\section*{Question: what do slope and intercept mean when the Arrhenius plot is curved?}

I am modelling silver Frenkel pairs in AgBr close to melting. My window runs from 550 K to 680 K, and I assume that the model crystal is solid throughout and melts just above it. I plot $\ln x$ against $1/kT$, where $x$ is the number of Frenkel pairs per silver site. The points lie on a curve that gets steeper towards the hot end.

For a straight plot I would write $g=h-Ts$ with constant $h$ and $s$, read $h$ from the slope and $s$ from the intercept. Now both must depend on temperature, and I am stuck on three points.

\begin{enumerate}
\item If I differentiate $h(T)/kT-s(T)/k$, the product rule gives extra terms with $dh/dT$ and $ds/dT$. Does the local slope still give $h$ at that temperature?
\item The tangent meets the axis $1/kT=0$ at infinite temperature. Does its intercept tell me the entropy at infinite temperature, or at the temperature where I drew the tangent?
\item If I put one straight line through the whole window, which $h$ and $s$ do I get?
\end{enumerate}

\section*{Answer}

The tangent at $T_0$ gives the formation enthalpy and the formation entropy at $T_0$. The extra terms cancel. For Frenkel pairs both quantities enter with a factor $1/2$, and the intercept also contains a term from the number of interstitial sites. A straight line through two points of the curve gives averages: of $h$ over $1/kT$, and of $s$ over $T$. Here is the derivation.

\subsection*{Premises and conventions}

The reaction moves a silver ion from its lattice site to a distant empty interstice:
\begin{equation}
\mathrm{Ag_{Ag}^{\times}}+\mathrm{V_i^{\times}}\;\rightleftharpoons\;\mathrm{Ag_i^{\bullet}}+\mathrm{V_{Ag}'} .
\end{equation}
I use the following premises.

\begin{itemize}
\item The pressure $P$ is fixed, and the defects are in equilibrium at each temperature.
\item Frenkel pairs are the sole defects. There are then as many interstitials as vacancies, and I call this number $n$.
\item The defects are dilute and do not interact. Each pair therefore costs the same Gibbs energy $g(T,P)$, whatever $n$ is.
\item An interstitial ion sits at the centre of one of the small cubes of edge $a/2$ into which the rock-salt cell divides. The cell has eight such cubes and four silver sites, so there are $z=2$ interstices per silver site.
\end{itemize}

The energy $g$ refers to one chosen vacancy site and one chosen interstice. It includes the relaxation of the neighbours and the change in the vibrations, but not the entropy of choosing the sites. The formation entropy, enthalpy and heat capacity per pair are defined by
\begin{equation}
s=-\left(\frac{\partial g}{\partial T}\right)_P,\qquad h=g+Ts,\qquad C=\left(\frac{\partial h}{\partial T}\right)_P .
\label{defs}
\end{equation}
I write $\beta=1/kT$ with Boltzmann's constant $k$, and all logarithms are natural. If your horizontal axis is $1/T$ instead of $1/kT$, divide the slopes below by $k$.

\subsection*{Step 1: from counting to the concentration}

Let the crystal have $N$ silver sites and $zN$ interstices. The vacancies and the interstitials can be placed in
\begin{equation}
\Omega(n)=\binom{N}{n}\binom{zN}{n}
\end{equation}
ways. Each arrangement contributes the same Boltzmann factor, with Gibbs energy $G_0+ng$, so the crystal with $n$ pairs has
\begin{equation}
G(n)=G_0+n\,g-kT\ln\Omega(n).
\end{equation}

Adding one pair multiplies $\binom{N}{n}$ by $(N-n)/(n+1)$ and $\binom{zN}{n}$ by $(zN-n)/(n+1)$. The Gibbs energy therefore changes by
\begin{equation}
G(n+1)-G(n)=g-kT\ln\frac{(N-n)(zN-n)}{(n+1)^2}.
\end{equation}
The fraction falls as $n$ grows, so this difference rises with $n$. In a large crystal it starts negative and ends positive, which means that $G$ has a single minimum where the difference passes through zero. With $n\gg1$, I replace $n+1$ by $n$, set $x=n/N$, and obtain the law of mass action:
\begin{equation}
\frac{x^2}{(1-x)(z-x)}=e^{-\beta g}.
\label{full}
\end{equation}
In the dilute limit $x\ll1$ the denominator becomes $z$, and
\begin{equation}
x=\sqrt{z}\;e^{-\beta g/2},\qquad y\equiv\ln x=\tfrac12\ln z-\tfrac12\beta g .
\label{y}
\end{equation}

The factor $1/2$ arises because one reaction creates two defects that are counted separately. The product of their concentrations carries the full $g$, and each concentration is a square root of that product. For a single kind of defect that forms independently, with $\ln x=\text{const}-\beta g$, the same steps would give slope $-h$ instead of $-h/2$.

\subsection*{Step 2: the local slope}

Differentiate $\beta g$ at constant pressure. Since $T=1/(k\beta)$,
\begin{equation}
\frac{dT}{d\beta}=-\frac{1}{k\beta^2}=-kT^2 .
\label{dT}
\end{equation}
The product rule and the definition of $s$ then give
\begin{equation}
\frac{d(\beta g)}{d\beta}=g+\beta\,(-s)(-kT^2)=g+Ts=h(T).
\label{GH}
\end{equation}
This is the Gibbs--Helmholtz relation. Nothing was assumed about how $h$ or $s$ varies with temperature. Inserting it into \eqref{y} gives
\begin{equation}
\boxed{\;\frac{d\ln x}{d(1/kT)}=-\frac{h(T)}{2}\;}
\label{slope}
\end{equation}

Now to your product-rule terms. Written with $h$ and $s$, the derivative is
\begin{equation}
\frac{d}{d\beta}\left(\beta h-\frac{s}{k}\right)=h+\left(\beta\frac{dh}{dT}-\frac1k\frac{ds}{dT}\right)\frac{dT}{d\beta}.
\end{equation}
The two temperature derivatives are not independent. From $h=g+Ts$,
\begin{equation}
\left(\frac{\partial h}{\partial T}\right)_P=-s+s+T\left(\frac{\partial s}{\partial T}\right)_P
=T\left(\frac{\partial s}{\partial T}\right)_P=C .
\label{link}
\end{equation}
Hence $\beta\,dh/dT=C/(kT)$ and $(1/k)\,ds/dT=C/(kT)$. The bracket vanishes, and $h$ is left. That answers your first point. It also shows what goes wrong if you let $h$ vary while holding $s$ fixed: the cancellation is lost, and the result contradicts $s=-(\partial g/\partial T)_P$.

\subsection*{Step 3: the intercept of the tangent}

Draw the tangent at $T_0$, where $\beta_0=1/kT_0$, and write $g_0,h_0,s_0$ for the values there. Its equation is
\begin{equation}
y_{\tan}(\beta)=\tfrac12\ln z-\tfrac12\beta_0g_0-\tfrac12h_0(\beta-\beta_0).
\end{equation}
At $\beta=0$ the terms with $\beta_0$ combine to $\tfrac12\beta_0(h_0-g_0)=\tfrac12\beta_0T_0s_0$, so
\begin{equation}
\boxed{\;y_{\tan}(0)=\frac12\ln z+\frac{s(T_0)}{2k}\;}
\label{icpt}
\end{equation}
The intercept belongs to the temperature of the tangent point, although you read it at infinite temperature. It describes where a line goes, not where the curve goes. That answers your second point.

The site term matters when you extract $s$. If you simply double the intercept and multiply by $k$, you get $s+k\ln z$, which for $z=2$ is too large by $k\ln2$.

Slope and intercept move together when you slide the tangent along the curve. By \eqref{link}, a small shift changes them such that $dh=T\,ds$. This does not test the thermodynamics of your data, because the tangents of any smooth curve $y(\beta)$ obey the same rule:
\begin{equation}
\frac{d}{d\beta}\left(y-\beta\frac{dy}{d\beta}\right)=-\beta\,\frac{d^2y}{d\beta^2}.
\end{equation}
On the left is the change of the intercept, and on the right is $-\beta$ times the change of the slope. Inserting \eqref{slope} and \eqref{icpt} turns this into $ds=dh/T$.

\subsection*{Step 4: the curvature}

Differentiate \eqref{slope} once more, using \eqref{dT}:
\begin{equation}
\frac{d^2\ln x}{d\beta^2}=-\frac12\,C\,\frac{dT}{d\beta}=\frac12\,C\,kT^2 .
\label{curv}
\end{equation}
The curvature measures the formation heat capacity. For $C>0$ the plot is convex, and it is steeper at the hot end, as in your plot. For $C=0$ throughout the window it is straight, and $h$ and $s$ are then both constant by \eqref{link}. Under the premises above, a constant $s$ with a varying $h$ is therefore impossible.

\subsection*{Step 5: constant formation heat capacity}

To get a closed formula, take $C$ constant over the window. Integrating \eqref{link} from $T_0$ gives
\begin{equation}
h(T)=h_0+C(T-T_0),\qquad s(T)=s_0+C\ln\frac{T}{T_0}.
\label{hs}
\end{equation}
Then $g=h-Ts$ becomes
\begin{equation}
g(T)=h_0-Ts_0+C\left[T-T_0-T\ln\frac{T}{T_0}\right].
\label{g}
\end{equation}
The first two terms are the straight-line form, and the bracket carries the curvature. The derivative of the bracket is $-\ln(T/T_0)$, which is positive below $T_0$ and negative above. The bracket thus has its maximum at $T_0$, where it is zero, and it is negative elsewhere. With $C>0$, the true $g$ lies below the straight-line form on both sides of $T_0$.

In the Arrhenius plot this reads, with $u=T_0/T$,
\begin{equation}
\ln x-y_{\tan}=\frac{C}{2k}\left(u-1-\ln u\right).
\label{dev}
\end{equation}
Near the tangent point, $u-1-\ln u$ tends to $(u-1)^2/2$. The deviation therefore starts at second order:
\begin{equation}
\ln x-y_{\tan}\simeq\frac{C}{4k}\left(1-\frac{T_0}{T}\right)^2 .
\end{equation}
As $u\to0$, the term $-\ln u$ in \eqref{dev} grows without bound. If you formally continue the model to infinite temperature, the curve has no finite intercept at all, while each of its tangents has one.

\subsection*{Step 6: one straight line through the window}

Now let the line pass through the points of the curve at $T_1$ and $T_2>T_1$. I write it in the same form as a tangent,
\begin{equation}
y_{\rm line}=\frac12\ln z+\frac{\bar s}{2k}-\frac{\beta\bar h}{2},
\end{equation}
which defines $\bar h$ and $\bar s$. Integrating \eqref{GH} between the end points gives the slope:
\begin{equation}
\bar h=\frac{\beta_1g_1-\beta_2g_2}{\beta_1-\beta_2}
=\frac{1}{\beta_1-\beta_2}\int_{\beta_2}^{\beta_1}h\,d\beta .
\end{equation}
At both ends the line meets the curve, so $g_1=\bar h-T_1\bar s$ and $g_2=\bar h-T_2\bar s$. Subtracting the two and using $s=-(\partial g/\partial T)_P$,
\begin{equation}
\bar s=-\frac{g_2-g_1}{T_2-T_1}=\frac{1}{T_2-T_1}\int_{T_1}^{T_2}s\,dT .
\end{equation}
The enthalpy is averaged over $1/kT$, and the entropy over $T$. For constant $C$, I insert \eqref{hs} and do the integrals. The averages are $\bar h=h(T_h)$ and $\bar s=s(T_s)$ at
\begin{equation}
T_h=\frac{\ln(T_2/T_1)}{1/T_1-1/T_2},\qquad
\ln\frac{T_s}{T_1}=\frac{T_2\ln(T_2/T_1)}{T_2-T_1}-1 .
\label{means}
\end{equation}
That answers your third point: the line gives $h$ at one temperature inside the window and $s$ at another, with the two given by different formulas. A least-squares line through many points weights the data differently, so \eqref{means} applies to the two-point line.

\subsection*{If you plot a density instead}

The derivation used pairs per silver site. If you plot pairs per actual volume, $\rho=4x/v$ with the cell volume $v(T)$, the expansion of the crystal enters the slope. With $\alpha_V=(1/v)(\partial v/\partial T)_P$ and \eqref{dT},
\begin{equation}
\frac{d\ln\rho}{d\beta}=-\frac{h}{2}+\alpha_VkT^2 .
\end{equation}
Dividing by one fixed reference volume adds no such term. It shifts $\ln\rho$ by a constant and leaves the slope as in \eqref{slope}.

\subsection*{Numbers for your window}

I take $T_1$ = 550 K as the reference temperature $T_0$ and $T_2$ = 680 K as the hot end. For the model I assume $h_0$ = 1.2 eV, $s_0$ = 8 $k$ and a constant $C$ = 10 $k$, all per pair. The results below belong to this model and are not measured properties of AgBr. Equations \eqref{hs}, \eqref{g} and \eqref{y} give

\begin{center}
\begin{tabular}{lcc}
 & at $T_1$ & at $T_2$ \\
\hline
$h$ (eV) & 1.2 & 1.31 \\
$s/k$ & 8.00 & 10.1 \\
$g$ (eV) & 0.821 & 0.719 \\
tangent slope $-h/2$ (eV) & −0.600 & −0.656 \\
tangent intercept & 4.35 & 5.41 \\
$x$ (percent) & 0.0245 & 0.306 \\
\end{tabular}
\end{center}

Extending the cold tangent to $T_2$ predicts $x$ = 0.276 percent. The curve lies higher by 11 percent of that prediction, in agreement with \eqref{dev}.

Mixing the two tangents does more harm. If you combine the hot slope with the cold intercept, the exponent lacks $(s_2-s_1)/2k$, and the result at $T_2$ is the true $x$ multiplied by
\begin{equation}
e^{-(s_2-s_1)/2k}=\left(\frac{T_1}{T_2}\right)^{C/2k},
\end{equation}
which is 0.346. Slope and intercept have to come from the same tangent.

The straight line through both end points gives $\bar h$ = 1.25 eV and $\bar s$ = 9.10 $k$. By \eqref{means} these are the enthalpy at 610.4 K and the entropy at 613.9 K.

How far does each straight line stray from the curved Arrhenius plot inside your window? The figure shows the $x$ read from each line, divided by the dilute $x$ of the curve at the same temperature, for constant $C$ = 10 $k$. Each tangent agrees with the curve at its own end of the window and gives too small an $x$ elsewhere, while the line through both end points gives too large an $x$ between them.

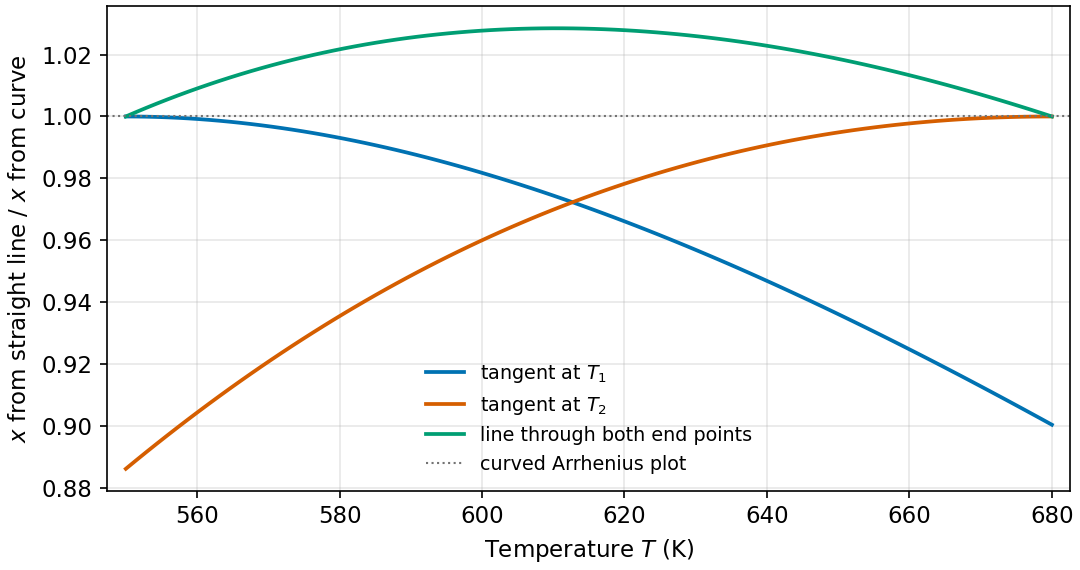

The dilute limit can be checked at the hot end, where $x$ is larger. Solving \eqref{full} without that limit gives $x$ = 0.3058 percent, against 0.3065 percent from \eqref{y}.

To turn this into a density, I use the compiled lattice constant $a$ = 5.772 \AA{} (listed by Subrata Jana 2018, temperature not stated) as a fixed reference. With four silver sites per cell, the dilute value at $T_2$ corresponds to $4x/a^3$ = 0.0638 pairs per nm$^3$ of reference volume.